# Margin comments on the Pekar 1 : 2 : 3 : 4 theorem

**The statement.** Let $T$ be the kinetic energy of the electron at the minimum of the Pekar functional. Then the total energy is $-T$, the lattice energy is $2T$, the electron eigenvalue is $-3T$ and the interaction energy is $-4T$. The comments below derive these four values, then the phonon number and the ionisation energy.

**Premises.** One electron moves in an isotropic parabolic band of mass $m$, whose bottom is the zero of energy. It couples linearly to longitudinal optical phonons of one frequency $\omega$ in a continuum of volume $\Omega\to\infty$. The zero-point energy of the lattice is left out. The Fröhlich Hamiltonian is

$$H=\frac{p^2}{2m}+\sum_{\mathbf k}\hbar\omega\, b_{\mathbf k}^\dagger b_{\mathbf k}+\sum_{\mathbf k}\left(V_{\mathbf k}b_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+\text{h.c.}\right),\qquad |V_{\mathbf k}|^2=\frac{2\pi g\,\hbar\omega}{\Omega k^2},$$

$$g=\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)>0 .$$

Here $\varepsilon_\infty$ and $\varepsilon_s$ are the high-frequency and static dielectric constants. The state is a product of a normalised wave function $\psi(\mathbf r)$ and a coherent lattice state with $b_{\mathbf k}\to\beta_{\mathbf k}$. This product form is the strong-coupling premise.

## 1. "Eliminate the lattice"

With $\rho=|\psi|^2$ and $\rho_{\mathbf k}=\int\rho\, e^{i\mathbf k\cdot\mathbf r}d^3r$, the expectation value of $H$ is

$$E[\psi,\beta]=T+\sum_{\mathbf k}\hbar\omega|\beta_{\mathbf k}|^2+\sum_{\mathbf k}2\,\mathrm{Re}(V_{\mathbf k}\rho_{\mathbf k}\beta_{\mathbf k}),\qquad T=\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^3r .$$

The amplitudes $\beta_{\mathbf k}$ are independent complex numbers, so the square can be completed mode by mode:

$$\hbar\omega|\beta_{\mathbf k}|^2+2\,\mathrm{Re}(V_{\mathbf k}\rho_{\mathbf k}\beta_{\mathbf k})=\hbar\omega\left|\beta_{\mathbf k}+\frac{V_{\mathbf k}^*\rho_{\mathbf k}^*}{\hbar\omega}\right|^2-\frac{|V_{\mathbf k}\rho_{\mathbf k}|^2}{\hbar\omega}.$$

The minimum lies where the first term on the right vanishes. There the lattice energy $L$ and the interaction energy $I$ are

$$L=\sum_{\mathbf k}\hbar\omega|\beta_{\mathbf k}|^2=\sum_{\mathbf k}\frac{|V_{\mathbf k}\rho_{\mathbf k}|^2}{\hbar\omega},\qquad I=-2L .$$

Half of the interaction energy pays for the distortion, and the other half remains as a gain:

$$E[\psi]=T+L+I=T-L .$$

So far $\psi$ is arbitrary. The relation $I=-2L$ therefore expresses the relaxation of the lattice and needs no minimum over $\psi$.

## 2. "This is a Coulomb self-energy"

For $\Omega\to\infty$ the sum over $\mathbf k$ becomes $\Omega\int d^3k/(2\pi)^3$. After the angular integration, the kernel needed for a separation $s>0$ is

$$\int\frac{d^3k}{(2\pi)^3}\frac{e^{i\mathbf k\cdot\mathbf s}}{k^2}=\frac{1}{2\pi^2s}\int_0^\infty\frac{\sin ks}{k}\,dk=\frac1{4\pi s}.$$

The prefactor $2\pi g$ from $|V_{\mathbf k}|^2$ then gives

$$L=\frac g2\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The phonon frequency has cancelled. With this $L$, the expression $E[\psi]=T-L$ is the Pekar functional.

## 3. "Scale the wave function"

Take $\psi_\lambda(\mathbf r)=\lambda^{3/2}\psi(\lambda\mathbf r)$ with $\lambda>0$. The substitution $\mathbf x=\lambda\mathbf r$ shows three things:

- The norm is unchanged, because $\lambda^3d^3r=d^3x$.
- Each gradient brings one factor $\lambda$, so the kinetic energy becomes $\lambda^2T$.
- The inverse distance brings one factor $\lambda$, so the lattice energy becomes $\lambda L$.

Hence

$$E(\lambda)=\lambda^2T-\lambda L .$$

The lattice is relaxed anew at each $\lambda$. If the old $\beta_{\mathbf k}$ were kept while $\psi$ is scaled, the energy would be another function of $\lambda$.

## 4. "At the minimum the derivative vanishes"

Lieb's theorem states that the Pekar functional in three dimensions has a minimiser among normalised functions with finite kinetic energy, and that it is unique up to translations and a constant phase. Let $\psi$ be this minimiser. Each $\psi_\lambda$ is an admissible competitor, so $E(\lambda)\ge E(1)$ for all $\lambda>0$. The polynomial $E(\lambda)$ thus has a minimum at the interior point $\lambda=1$, and its ordinary derivative vanishes there:

$$2T-L=0 .$$

No differentiability of the functional itself was needed. With comment 1 this gives

$$L=2T,\qquad I=-4T,\qquad E=-T .$$

The freedom to translate the minimiser does no harm, since $T$ and $L$ do not change under translations.

The total energy is lowest at $\lambda=1$, where the kinetic cost $T$ cancels half of the gain $2T$ from the lattice and interaction energies together. The curves show these two contributions and their sum $E(\lambda)$ as the minimiser is scaled, in units of its kinetic energy $T$. The ratio $L=2T$ of the minimiser is held fixed, and the lattice is relaxed anew at each $\lambda$.

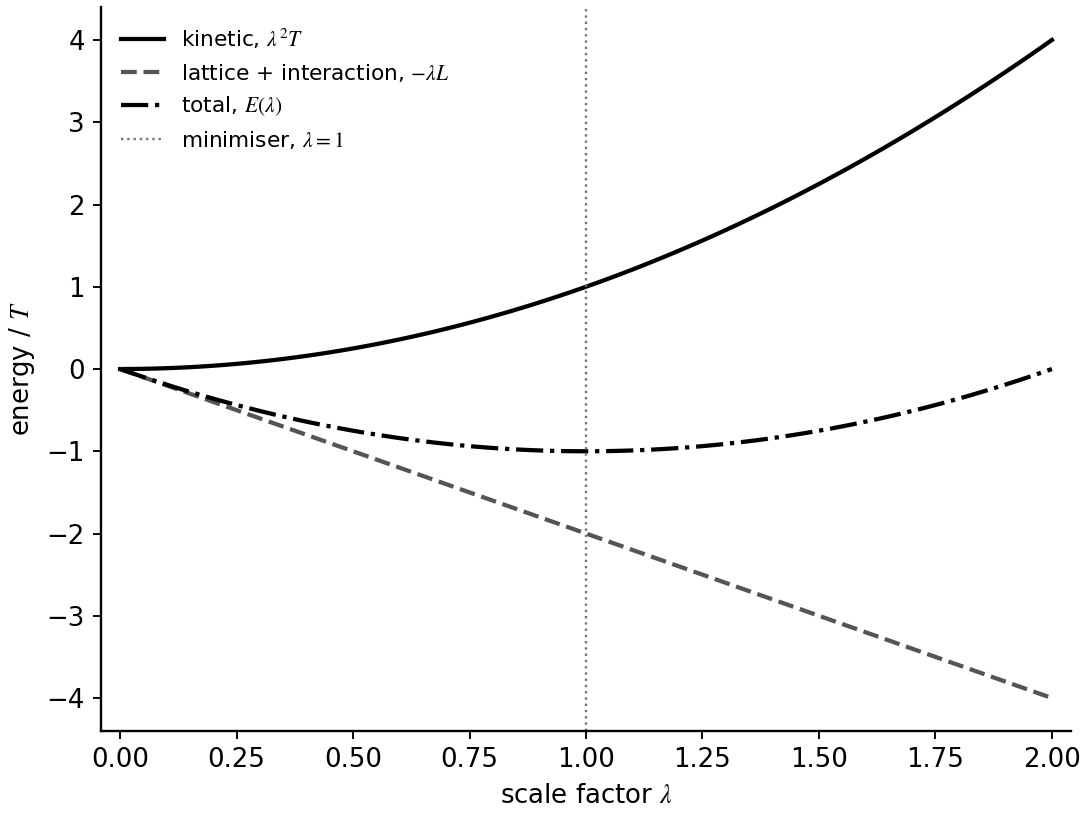

## 5. "The eigenvalue is not the energy"

Vary $\psi$ under the constraint $\int|\psi|^2d^3r=1$ with Lagrange multiplier $\epsilon$. The density appears twice in $L$, and by the symmetry of the kernel both places contribute equally. The factor $\tfrac12$ is thereby cancelled:

$$\delta L=g\iint\frac{\delta\rho(\mathbf r)\,\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The stationarity condition is the Pekar equation

$$-\frac{\hbar^2}{2m}\nabla^2\psi+v\psi=\epsilon\psi,\qquad v(\mathbf r)=-g\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .$$

Multiplication by $\psi^*$ and integration give $\langle v\rangle=-2L=I$, and so

$$\epsilon=T-2L=-3T .$$

The potential $v$ is the one that the frozen distortion exerts on the electron. The eigenvalue contains the whole interaction and none of the distortion energy. Adding the latter restores the total: $\epsilon+L=-3T+2T=-T$.

| Quantity | Symbol | Value |
|---|---|---|
| total energy | $E$ | $-T$ |
| lattice energy | $L$ | $2T$ |
| electron eigenvalue | $\epsilon$ | $-3T$ |
| interaction energy | $I$ | $-4T$ |

## 6. "But the Coulomb virial theorem says $\langle v\rangle=-2T$"

It says so for an electron in the field of a fixed point charge. The general quantum virial theorem for a bound eigenstate in a potential $v$ is $2T=\langle\mathbf r\cdot\nabla v\rangle$. For $v=-g/r$ the right side is $-\langle v\rangle$. For the self-consistent potential it is

$$\langle\mathbf r\cdot\nabla v\rangle=g\iint\rho(\mathbf r)\rho(\mathbf r')\,\frac{\mathbf r\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,d^3r\,d^3r' .$$

Exchange the names $\mathbf r$ and $\mathbf r'$ and take the mean of the two forms. The numerator becomes $\tfrac12|\mathbf r-\mathbf r'|^2$, and the integral equals $L=-\tfrac12\langle v\rangle$. Hence $2T=-\tfrac12\langle v\rangle$, or $\langle v\rangle=-4T$, in agreement with comment 4. The extra factor of two arises because the source of the potential is the electron's own density.

## 7. "The same ratios from the parameters"

Measure lengths in $a_g=\hbar^2/(mg)$ and energies in $E_g=mg^2/\hbar^2$. The functional then contains no parameter:

$$\frac{E}{E_g}=\frac12\int|\nabla\psi|^2d^3x-\frac12\iint\frac{\rho\rho'}{|\mathbf x-\mathbf x'|}\,d^3x\,d^3x' .$$

Its minimum is a negative pure number, which is written as $-c/2$. Therefore

$$E=-\frac c2\,\frac{mg^2}{\hbar^2}.$$

Now change $m$ but keep the old minimiser $\psi$. Its energy lies on or above the new minimum and touches it at the old $m$. Both curves are differentiable, so they share a tangent. At fixed $\psi$ the mass enters through $T\propto1/m$ and the coupling through $L\propto g$. Thus

$$T=-m\frac{\partial E}{\partial m}=-E,\qquad L=-g\frac{\partial E}{\partial g}=-2E .$$

This second derivation uses no scaled wave function and confirms the ratio $T:L=1:2$.

## 8. "Hence the mean phonon number"

In a coherent state the mean number of phonons is $\bar N=\sum_{\mathbf k}|\beta_{\mathbf k}|^2$. All modes have the same frequency, so the sum is the lattice energy divided by one quantum:

$$\bar N=\frac{L}{\hbar\omega}=\frac{2T}{\hbar\omega}.$$

The Fröhlich constant is defined by

$$\alpha=\frac g\hbar\sqrt{\frac{m}{2\hbar\omega}},\qquad\text{so that}\qquad E_g=2\alpha^2\hbar\omega .$$

It follows that

$$E=-c\,\alpha^2\hbar\omega,\qquad \bar N=2c\,\alpha^2 .$$

The factor 2 is the virial ratio $L/|E|$. What remains is the number $c$.

## 9. "Where the coefficient comes from"

Let a normalised trial function $\varphi(\mathbf x)$ have

$$K=\int|\nabla\varphi|^2d^3x,\qquad D=\iint\frac{|\varphi(\mathbf x)|^2|\varphi(\mathbf x')|^2}{|\mathbf x-\mathbf x'|}\,d^3x\,d^3x' .$$

After scaling, its energy in units of $E_g$ is $\tfrac12\lambda^2K-\tfrac12\lambda D$. The best scale and the resulting bound are

$$\lambda=\frac{D}{2K},\qquad \frac{E}{E_g}=-\frac{D^2}{8K},\qquad c\ge\frac{D^2}{4K}.$$

Choose $\varphi\propto(1+x+bx^2)e^{-x}$ with $b\ge0$. Its slope at the origin is zero. Elementary integrals give

$$K=\frac{6+6b+9b^2}{S},\qquad S=14+42b+45b^2,$$

and the radial density, normalised to one, is

$$q(x)=\frac{8x^2}{S}(1+x+bx^2)^2e^{-2x}.$$

The potential $w(x)=\int|\varphi(\mathbf x')|^2/|\mathbf x-\mathbf x'|\,d^3x'$ solves the radial Poisson equation $-(x^2w')'=q$. The solution that is finite at the origin and vanishes at infinity is

$$w=\frac{1-e^{-2x}}{x}-\frac{e^{-2x}}{S}\,P(x),$$

$$\begin{aligned}P(x)={}&19+66b+75b^2+(10+48b+60b^2)x\\&+(2+20b+30b^2)x^2+(4b+10b^2)x^3+2b^2x^4 .\end{aligned}$$

Then $D=\int_0^\infty q\,w\,dx$. For the choice $b=9/20$ the integrals are $K=$ 0.2505 and $D=$ 0.3297, so that

$$c\ge 0.1085,\qquad \bar N=0.217\,\alpha^2\ \text{in the trial state}.$$

Since $\bar N=2c\,\alpha^2$ at the minimum, the trial value is also a lower bound for the phonon number of the minimiser.

## 10. "The ratios come out right, so the function is good"

This inference fails. Any trial function at its best scale obeys $2T=L$, because comment 3 used nothing about its shape. With the relaxed lattice it also has $I=-4T$ and $\langle p^2/2m+v\rangle=-3T$. A Gaussian $\varphi\propto e^{-x^2/2}$ has $K=3/2$ and $D=\sqrt{2/\pi}$. It fulfils all four ratios and gives $c\ge1/(3\pi)=$ 0.1061, a weaker bound than that of comment 9.

One test of the shape asks whether the function is an eigenfunction in its own potential. In the scaled coordinate and in units of $E_g$, the frozen-lattice Hamiltonian for the radial function $u=x\varphi$ is

$$-\frac{\lambda^2}{2}\frac{d^2}{dx^2}-\lambda w(x).$$

Take the function of comment 9, replace the second derivative by a central difference with spacing $1/8$, and set $u=0$ at $x=0$ and $x=20$. The lowest eigenvalue is −0.163. The expectation value required by the ratios is $-3D^2/(8K)=$ −0.163. The two agree within half a percent.

## 11. "The ionisation threshold is three times the binding energy"

Two processes with different final states must be kept apart.

*Thermal dissociation.* The electron ends at the band bottom and the lattice is undistorted. This final state has energy zero, so the cost is $0-E=T$.

*Vertical ionisation.* The electron is lifted to the edge of the continuum while the distortion stays frozen. The potential $v$ vanishes at infinity, so its continuum begins at zero electron energy. The lattice keeps its energy $L$. The cost is

$$L-E=2T+T=3T=-\epsilon .$$

The vertical threshold is thus minus the eigenvalue. "Ionisation" here means transfer into the conduction band, not emission into vacuum. When the lattice relaxes afterwards it releases $2T$, which closes the energy balance.

The quantised lattice shows the same two energies. Once the electron is far away, the lattice has levels $n\hbar\omega$. The coherent state occupies them with the Poisson weights $e^{-\bar N}\bar N^n/n!$. With $-T$ as the initial energy, the transitions at the continuum edge cost $T+n\hbar\omega$. The term $n=0$ gives the thermal energy $T$, and the mean gives

$$T+\bar N\hbar\omega=T+2T=3T .$$

The vertical threshold is therefore the mean of this distribution, and the thermal energy is its lower end.

## 12. "Check it on a large polaron in Li₂O"

The model takes from Li₂O the high-frequency dielectric constant $\varepsilon_\infty=$ 2.68 (compiled value, Sony 2008) and the lattice constant 4.573 Å (compiled value extrapolated to 0 K, Shukla 1998). Three parameters are assumed: a static dielectric constant $\varepsilon_s=$ 8, a band mass of 1 free-electron mass and a phonon energy $\hbar\omega=$ 80 meV. The results belong to the Pekar functional with these parameters.

The formulas above give $E_g=$ 1.68 eV, $a_g=$ 2.13 Å and $\alpha=$ 3.24. At this $\alpha$ the strong-coupling premise is violated. The hydrogen ground-state energy $-Z^2/2$, taken at $Z=\sqrt K$, gives $\int|\varphi(\mathbf x)|^2/|\mathbf x-\mathbf x'|\,d^3x\le\sqrt K$ for every $\mathbf x'$. Hence $D\le\sqrt K$ and $c\le1/4$, so the Pekar minimum is no lower than $-\alpha^2\hbar\omega/4=$ −209 meV. The variational bound of Lee, Low and Pines puts the ground-state energy of $H$ at or below $-\alpha\hbar\omega=$ −259 meV, which is lower. The numbers below therefore illustrate the ratios of the Pekar functional and do not describe the ground state of $H$.

With the trial state of comment 9, the kinetic energy is $T=E_gD^2/(8K)=$ 90.9 meV. The mean phonon number is $\bar N=2T/\hbar\omega=$ 2.27. The root-mean-square radius,

$$\frac{a_g}{\lambda}\left(\int_0^\infty x^2q\,dx\right)^{1/2}=9.88\ \text{Å},$$

is more than twice the lattice constant. In this sense the polaron of the trial state is large.

Now suppose that a first-principles run for the same polaron minimises an energy of the form $T-L$, with a harmonic lattice and linear coupling. Let its output be the made-up readings in the last column.

| Quantity | Continuum functional, trial state (meV) | Made-up reading (meV) |
|---|---|---|
| binding energy $-E$ | 90.9 | 92 |
| lattice energy $L$ | 182 | 180 |
| level depth $-\epsilon$ | 273 | 272 |

The readings allow two checks of different meaning.

First, $-\epsilon=-E+L$ must hold for any relaxed lattice, by comments 1 and 5. The readings give 92 + 180 = 272 meV, equal to the level depth. This confirms the energy bookkeeping and says nothing about the continuum.

Second, $L=2|E|$ needs the scaling laws of comment 3. The readings give $L/|E|=$ 1.96 and a vertical-to-thermal ratio of 2.96, instead of 2 and 3. With $T=L-|E|=$ 88.0 meV, the residual $L-2T$ is 4.00 meV, or 2.2 percent of $L$. A converged minimiser of the continuum functional would have residual zero. Hence these readings do not belong to a converged minimiser of the continuum functional.

To an error of scale alone, the binding energy is less sensitive than the ratio $L/|E|$. If $T$ and $L$ did scale as in comment 3, the best rescaling would lower the energy by

$$\frac{L^2}{4T}-(L-T)=\frac{(L-2T)^2}{4T}=0.045\ \text{meV},$$

which is of second order in the residual. The ratio $L/|E|$ responds in first order, and so it is the quantity to test for such an error.